# Mass, a step, and reflection

These notes follow one Dirac particle moving along a line, where it meets a sudden rise $V_0$ in potential energy. $E$ is its total energy, rest energy $M$ included, and $R$ is the probability of reflection, calculated from the exact plane-wave solutions.

**1. The thick line at the bottom.** With $M=0$, $R=0$ at every energy. The direction of motion is fixed by an internal property, chirality. The potential changes the momentum but cannot flip the chirality. Mass can, so everything above this line is the work of mass.

**2. The left dashed edge.** A particle needs $E>M$ to travel towards the step at all. Mass has opened a gap: no travelling waves exist between $-M$ and $+M$.

**3. The pale grey wedge.** Past the step, the same gap is lifted by $V_0$ and centred on 5 eV. Measure the wedge horizontally at any height below its left corner: the width is $2M$. A particle arriving with an energy inside it is totally reflected.

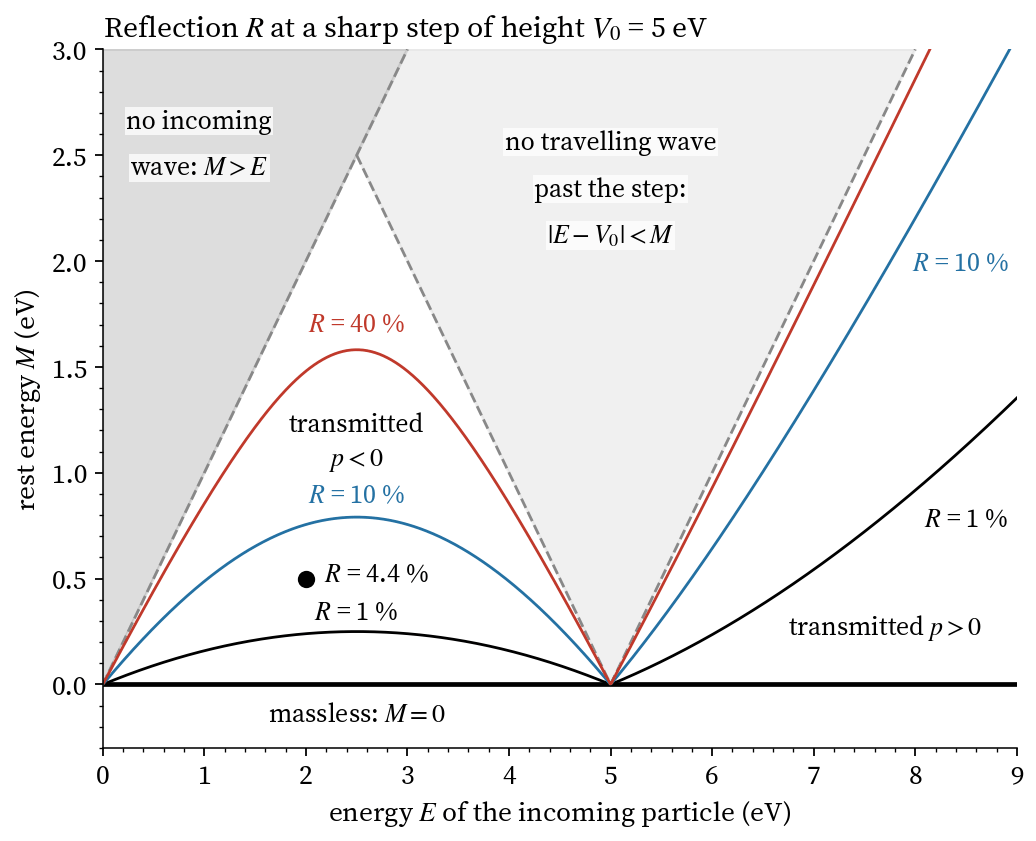

**4. The white triangle.** Here the energy lies *below* the lifted gap, where travelling waves exist again. In these states $E-V_0$ is negative, so velocity and momentum point in opposite directions: the transmitted wave moves right with $p<0$. This is Klein tunnelling. The triangle closes at its tip, where $V_0=2M$; a lower step has no such region.

**5. The crests of the three arches.** All lie at $E=2.5$ eV, halfway up the step, because swapping $E$ and $V_0-E$ leaves $R$ unchanged. At this energy the formula shrinks to

$$R=\left(\frac{M}{E}\right)^2 .$$

Test it on the blue arch: read the height of its crest, divide by 2.5 and square. Then compare the black crest. Ten times less reflection takes only about three times less mass.

**6. The black dot, and a walk to the right.** Keep $M=0.5$ eV and raise the energy. You cross the blue arch, then the red one, then the grey wedge, where nothing gets through. On the far side the curves come in reverse order. Stop at the blue one and read off $E$. The particle now has enough kinetic energy to clear the step even by classical rules, yet it is reflected more than twice as often as at the dot, far below the top. The dashed edges explain why: at fixed mass, $R$ climbs to 100 % at each of them. You have stopped only 0.3 eV past one, while the dot is 1.5 eV from its nearest.

**7. The word "sharp" in the title.** The curves hold for a step much narrower than $\hbar c/V_0\approx 39$ nm. A wider one reflects the massive particle in the white triangle more strongly; the bottom line stays at $R=0$. Pair creation by a strong field is left out.